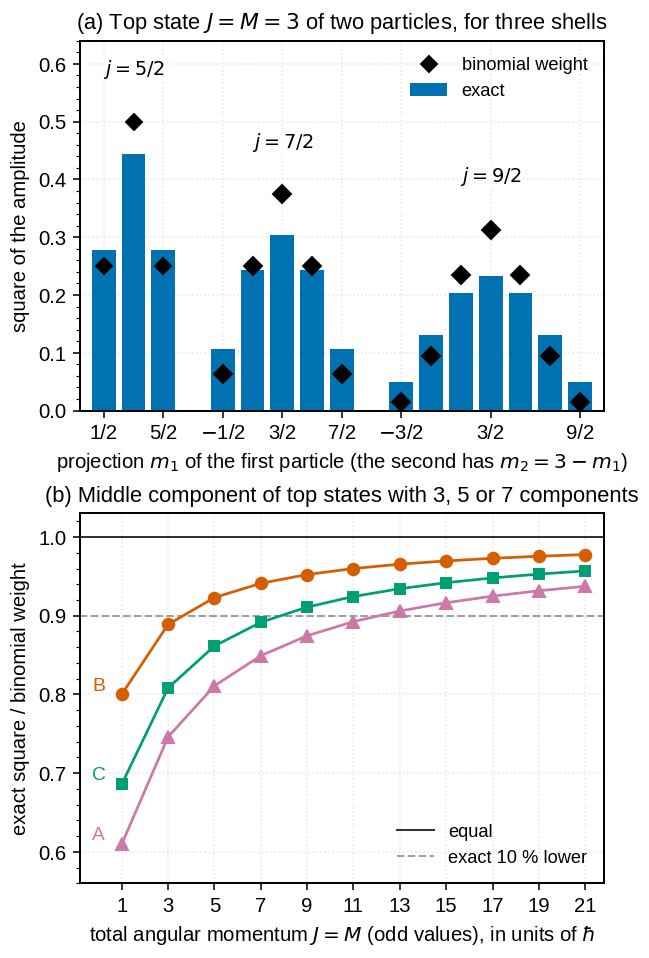

**Exercise**

A proton and a neutron occupy shells with the same quantum numbers, so each has total angular momentum $j$ (in units of $\hbar$). They are coupled to an odd total $J$, with projection $M=J$. Two protons could not be used here: identical fermions in one $j$ shell allow only even $J$.

The largest conceivable projection of the pair is $2j$, so this state falls short of it by $k=2j-J$ units. A simple formula shares out the missing units by tossing a fair coin for each one. The first particle then lacks $p$ units with probability

$$b_p=\frac{1}{2^k}\binom{k}{p},\qquad p=0,1,\dots,k .$$

These are the black diamonds. The blue bars are the exact squared Clebsch-Gordan coefficients. In the middle component, $p=k/2$, both particles have the same projection $J/2$.

1. The curves in panel (b) belong to states with 3, 5 and 7 components, but they carry only letters. Use panel (a) to identify them.
2. Call the formula good enough for the middle component if the exact weight is at most 10 % below it. For each curve, find the smallest odd $J$ that qualifies. Then condense the three results into one condition on $J/(2j)$.
3. Both particles are now in shells with $j=13/2$. For which of $J=7,9,11$ may you use the formula for the middle component?
4. Take the smallest $J$ accepted in part 3. Does the 10 % margin hold for the end components too? The exact weights $w_p$ obey
$$\frac{w_{p+1}}{w_p}=\frac{k-p}{p+1}\cdot\frac{J+p+1}{J+k-p}.$$

**Solution**

**1. Naming the curves.** Every state in panel (a) has $J=3$, so each group of bars supplies one point at $J=3$ in panel (b). Divide the height of the central bar by that of its diamond.

For $j=9/2$, with seven bars, this gives about $0.23/0.31\approx0.74$. The matching marker at $J=3$ is on the lowest curve, A. For $j=5/2$, with three bars, the ratio is about $0.44/0.50=0.88$, which picks out B. The five-component state belongs to C, as the central bar and diamond of the $j=7/2$ group confirm.

At fixed $J$, then, the formula gets worse as more units have to be shared.

**2. The range.** Follow each curve to its first marker above the dashed line. The number of components is $k+1$, and $2j=J+k$.

| Curve | $k$ | First $J$ that qualifies | $2j$ | $J/(2j)$ |
|---|---:|---:|---:|---:|
| B | 2 | 5 | 7 | 0.71 |
| C | 4 | 9 | 13 | 0.69 |
| A | 6 | 13 | 19 | 0.68 |

The last markers below the line, one step to the left, have $J/(2j)=3/5$, $7/11$ and $11/17$, or 0.60, 0.64 and 0.65. A single boundary separates the two sets:

$$\boxed{\frac{J}{2j}>\frac23}$$

Equivalently, $J>2k$. The coin-toss formula is good to 10 % for the middle component when the pair has more than two thirds of its largest possible angular momentum. This condition summarizes the three curves over the plotted range, $J=1$ to 21; it is not an exact law for any number of components.

**3. The $j=13/2$ shells.** Here $2j=13$, so changing $J$ also changes the curve:

- $J=11$ leaves $k=2$. Read curve B: the marker is well above the dashed line.
- $J=9$ leaves $k=4$. Read curve C: the marker is just above it.
- $J=7$ leaves $k=6$. Read curve A: the marker is near 0.85, too low.

The formula may be used for $J=9$ and $J=11$. The condition from part 2 agrees, since two thirds of 13 is 8.7.

**4. The ends.** Panel (a) shows the direction of the error. In all three groups the central diamond stands above its bar, while the outermost diamonds lie below the tops of theirs. The exact distribution is broader than the coin-toss one.

For the size of the error at $J=9$, $k=4$, start from an end weight of 1. The next two steps multiply it by

$$\frac41\cdot\frac{10}{13}=3.077,\qquad \frac32\cdot\frac{11}{12}=1.375 .$$

By symmetry, the five weights are in the ratio

$$1:3.077:4.231:3.077:1,$$

with sum 12.385. Each end therefore has the exact weight $1/12.385=0.081$, whereas the coin gives $1/16=0.0625$. The exact value is about 29 % higher, so the margin does not hold there.

The ratio also shows why. Its first factor, taken alone, is the ratio $b_{p+1}/b_p$ of the coin-toss weights, so the second factor is the whole correction. On the way from an end to the middle, this second factor is below 1, so the exact weights climb less steeply. It approaches 1 when $J\gg k$, and the missing units are then shared almost independently.

For estimating how often the two particles have equal projections, the two-thirds condition is enough within the plotted range. For the rare, most unequal divisions, use the exact weights or require a larger $J$ at the same $k$.